# Finite-grid instability of a cold Cs⁺ beam in a particle-in-cell model

## Problem

A one-dimensional electrostatic particle-in-cell (PIC) model follows a Cs⁺ beam that drifts along $+x$ through an unbounded grid. Each ion is singly charged.

| Quantity | Symbol | Value |
|---|---|---|
| ion mass | $m$ | 132.905 amu |
| kinetic energy per ion | $E_b$ | 1000 eV |
| ion density | $n_0$ | 10¹⁴ m$^{-3}$ |
| cell size | $\Delta x$ | 1 mm |
| drift length considered | $L$ | 2 m |

The neutralising electrons are modelled as a uniform, immobile charge density $-en_0$. The ions are cold in parts (a) to (d): all have the velocity $v_0$ before the perturbation. Charge deposition and force interpolation both use linear weighting. The potential follows from the three-point Poisson equation and the field from a centred difference, which together form the momentum-conserving scheme. Time is continuous, and the ions are numerous enough to be described by a smooth distribution function.

**(a)** Find $v_0$, the ion plasma frequency $\omega_p$, and $u=v_0/(\omega_p\Delta x)$.

**(b)** Derive the dispersion relation on the grid, first for a general velocity distribution and then for the cold beam.

**(c)** Show that the cold ions are stable on the grid if $v_0=0$.

**(d)** For the drifting beam, find the wavenumber and rate of the fastest growth due to a single alias. Check the influence of the other aliases, and find the amplification over the length $L$.

**(e)** Replace the single velocity by a uniform distribution between $v_0-a$ and $v_0+a$. Treating each alias separately, find the smallest rms spread $\sigma$ that removes the growth at every wavenumber. Express it also through $\lambda/\Delta x$ with $\lambda=\sigma/\omega_p$.

## Solution

### (a) Beam parameters

From $E_b=\tfrac12 mv_0^2$,

$$v_0=\sqrt{\frac{2E_b}{m}} .$$

With $E_b=$ 1.602 × 10⁻¹⁶ J and $m=$ 2.207 × 10⁻²⁵ kg, this gives $v_0=$ 3.81 × 10⁴ m/s.

The ion plasma frequency is

$$\omega_p=\sqrt{\frac{e^2n_0}{\varepsilon_0 m}} ,$$

which gives $\omega_p=$ 1.15 × 10⁶ s$^{-1}$. The beam therefore moves $v_0/\omega_p=$ 33.2 mm in the time $1/\omega_p$. Division by the cell size gives $u=$ 33.2.

### (b) Dispersion relation

**Convention.** Perturbations vary as $e^{i(kx-\omega t)}$, so $\operatorname{Im}\omega>0$ means growth. The grid points are $X_j=j\Delta x$. The wavenumbers

$$k_p=k-\frac{2\pi p}{\Delta x},\qquad p=0,\pm1,\pm2,\dots$$

are aliases: $e^{ik_pX_j}=e^{ikX_j}$ at every grid point.

**Deposition.** The linear weight is $W(y)=1-|y|/\Delta x$ for $|y|<\Delta x$ and zero elsewhere. A density $\hat n_p e^{ik_px}$ gives the grid charge density

$$\rho_j=\frac{e}{\Delta x}\int \hat n_pe^{ik_px}\,W(X_j-x)\,dx=e\,S(k_p)\,\hat n_p\,e^{ikX_j},$$

$$S(k_p)=\frac1{\Delta x}\int W(y)e^{-ik_py}dy=\left[\frac{\sin(k_p\Delta x/2)}{k_p\Delta x/2}\right]^2 .$$

All aliases add on the grid, so $\hat\rho=e\sum_pS(k_p)\hat n_p$.

**Field solution.** The difference equations are

$$\frac{\phi_{j+1}-2\phi_j+\phi_{j-1}}{\Delta x^2}=-\frac{\rho_j}{\varepsilon_0},\qquad E_j=-\frac{\phi_{j+1}-\phi_{j-1}}{2\Delta x}.$$

For a grid wave $e^{ikX_j}$ they become

$$\hat\phi=\frac{\hat\rho}{\varepsilon_0K^2},\qquad \hat E=-i\kappa\hat\phi,\qquad K=\frac{2\sin(k\Delta x/2)}{\Delta x},\qquad \kappa=\frac{\sin(k\Delta x)}{\Delta x}.$$

**Interpolation.** The field at an ion is $E(x)=\sum_jE_jW(X_j-x)$. The product $e^{-ikx}E(x)$ has period $\Delta x$, and its Fourier series gives

$$E(x)=\hat E\sum_pS(k_p)\,e^{ik_px}.$$

One grid wave thus drives the ions at every alias.

**Ion response.** Let $F_0(v)$ be the unperturbed velocity distribution, normalised to one. The linearised Vlasov equation at $k_p$ is

$$-i(\omega-k_pv)f_p+\frac{e\,n_0}{m}S(k_p)\hat E\,F_0'(v)=0 .$$

Solving for $f_p$ and integrating over $v$,

$$\hat n_p=-\,\frac{i e n_0}{m}S(k_p)\hat E\int\frac{F_0'(v)\,dv}{\omega-k_pv}.$$

Insert this in $\hat\rho$, use $\hat E=-i\kappa\hat\rho/(\varepsilon_0K^2)$, and divide by $\hat\rho$. The result is Langdon's aliasing dispersion relation $\epsilon(k,\omega)=0$ with

$$\boxed{\;\epsilon=1+\frac{\omega_p^2\kappa}{K^2}\sum_pS(k_p)^2\int\frac{F_0'(v)\,dv}{\omega-k_pv}\;}$$

for $\operatorname{Im}\omega>0$, and its analytic continuation elsewhere.

**Cold beam.** Integration by parts gives

$$\int\frac{F_0'\,dv}{\omega-k_pv}=-k_p\int\frac{F_0\,dv}{(\omega-k_pv)^2}.$$

For $F_0=\delta(v-v_0)$ the dispersion relation becomes

$$1=\sum_p\frac{A_p\,\omega_p^2}{(\omega-k_pv_0)^2},\qquad A_p=\frac{\kappa k_p}{K^2}S(k_p)^2 .$$

With $\theta=k\Delta x/2$, the identity $\sin^4(\theta-\pi p)=\sin^4\theta$ reduces the weights to

$$A_p=\frac{\sin^3\theta\,\cos\theta}{(\theta-\pi p)^3}.$$

As $\theta\to0$, $A_0\to1$ and the other weights vanish. What remains is $\omega=kv_0\pm\omega_p$, which is real. The beam without a grid is therefore stable, and any growth found below is numerical.

### (c) Ions at rest

For $v_0=0$ the relation is $\omega^2=\omega_p^2\sum_pA_p$. Differentiating $\cot\theta=\sum_p(\theta-\pi p)^{-1}$ twice, with the sum taken symmetrically in $p$, gives

$$\sum_p\frac1{(\theta-\pi p)^3}=\frac{\cos\theta}{\sin^3\theta}.$$

Hence

$$\omega^2=\omega_p^2\cos^2\!\left(\frac{k\Delta x}2\right)\ge0 .$$

Both roots are real, so cold ions at rest do not grow on this grid.

### (d) Growth of the drifting beam

The dispersion relation is unchanged if $k$ and $\omega$ both change sign, and its complex roots occur in conjugate pairs. It is therefore enough to take $0<k\Delta x<\pi$, or $0<\theta<\pi/2$.

**One alias.** Near $\omega=k_pv_0$, retain the term with that $p$:

$$(\omega-k_pv_0)^2=A_p\omega_p^2 .$$

For $p\le0$ the weight is positive and $\omega$ is real. For $p\ge1$, $k_p$ is negative and so is $A_p$. One root then grows at the rate $\omega_p\sqrt{|A_p|}$. At fixed $\theta$, $|A_p|$ falls as $p$ rises from 1, so $p=1$ grows fastest:

$$\frac{\gamma}{\omega_p}=\sqrt{|A_1|}=\left[\left(\frac{\sin\theta}{\pi-\theta}\right)^3\cos\theta\right]^{1/2}.$$

**Maximum.** Setting the derivative of $\ln|A_1|$ to zero gives

$$3\cot\theta+\frac3{\pi-\theta}-\tan\theta=0 .$$

The left side decreases throughout $0<\theta<\pi/2$, so there is one root, $\theta=$ 1.213. Therefore:

- $k\Delta x=2\theta=$ 2.426, so $k=$ 2430 m$^{-1}$.
- The wavelength on the grid is $2\pi/k=$ 2.59 mm.
- The growth rate is $\gamma=$ 0.200 $\omega_p=$ 2.30 × 10⁵ s$^{-1}$.

The weights at this wavenumber are:

| $p$ | $k_p\Delta x$ | $A_p$ |
|---|---|---|
| $-1$ | 8.71 | 0.00348 |
| $0$ | 2.43 | 0.161 |
| $1$ | −3.86 | −0.0401 |
| $2$ | −10.1 | −0.00221 |

**Other aliases.** Let $R$ be the sum of all terms with $p\ne1$. The complete relation is then

$$(\omega-k_1v_0)^2=-\frac{|A_1|\omega_p^2}{1-R}.$$

At the one-alias root, $|R|=$ 3.7 × 10⁻⁶. Inserting this $R$ changes the growth rate by the fraction 1.8 × 10⁻⁶. The separate treatment of the alias is therefore justified for these data.

**Amplification.** The beam needs the time $L/v_0=$ 5.25 × 10⁻⁵ s to drift 2 m. While the linear relation holds, the growing wave is amplified by

$$e^{\gamma L/v_0},\qquad \frac{\gamma L}{v_0}= $$

12.0, which is a factor of 1.7 × 10⁵. One e-folding takes $1/\gamma=$ 4.36 × 10⁻⁶ s, during which the beam crosses $v_0/(\gamma\Delta x)=$ 166 cells.

### (e) Velocity spread that removes the growth

For $F_0=1/(2a)$ between $v_0-a$ and $v_0+a$,

$$\int\frac{F_0\,dv}{(\omega-k_pv)^2}=\frac1{(\omega-k_pv_0)^2-k_p^2a^2}.$$

The relation for one alias becomes

$$(\omega-k_pv_0)^2=k_p^2a^2+A_p\omega_p^2 .$$

Growth is absent if $k_p^2a^2\ge|A_p|\omega_p^2$ for every $p\ge1$. The ratio $|A_p|/k_p^2$ is largest for $p=1$, so this alias sets the limit. The rms spread of the uniform distribution is $\sigma=a/\sqrt3$, and $|k_1|\Delta x=2(\pi-\theta)$. Thus

$$\left(\frac{\lambda}{\Delta x}\right)^2\ge\max_\theta\frac{|A_1|}{3(k_1\Delta x)^2}
=\max_\theta\frac{\sin^3\theta\cos\theta}{12(\pi-\theta)^5}.$$

The maximum satisfies

$$3\cot\theta+\frac5{\pi-\theta}-\tan\theta=0 ,$$

whose left side again decreases throughout the interval. The root is $\theta=$ 1.297, which gives the threshold

$\lambda/\Delta x=$ 0.0307.

For the present beam this means $\lambda=$ 0.0307 mm and

$\sigma=\lambda\omega_p=$ 35.2 m/s.

The corresponding kinetic temperature along $x$, defined by $k_BT=m\sigma^2$, is $T=$ 19.8 K.

The band of growing wavenumbers shrinks from both sides as the velocity spread increases. The curves show the growth rate $\gamma/\omega_p$ due to the alias $p=1$ alone, for the cold beam and for uniform distributions with 1/2, 3/4 and 9/10 of the threshold $\sigma$.

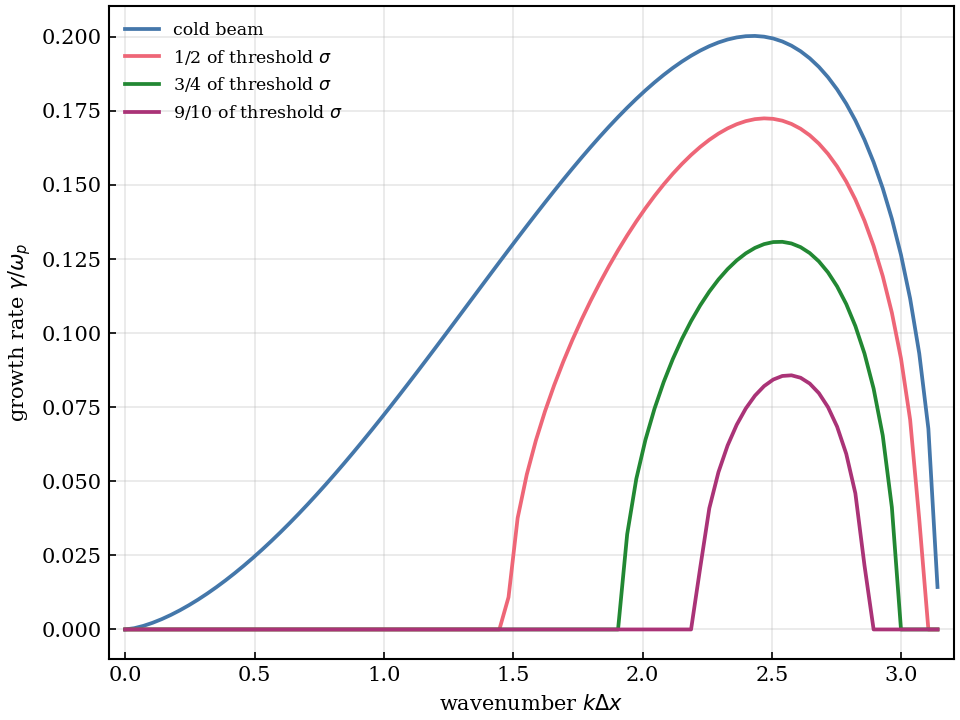

## Results

| Quantity | Value |
|---|---|
| drift velocity $v_0$ | 3.81 × 10⁴ m/s |
| ion plasma frequency $\omega_p$ | 1.15 × 10⁶ s$^{-1}$ |
| fastest-growing $k\Delta x$ | 2.43 |
| growth rate $\gamma$ | 2.30 × 10⁵ s$^{-1}$ |
| threshold $\lambda/\Delta x$, uniform distribution, separate aliases | 0.0307 |
| threshold spread $\sigma$ | 35.2 m/s |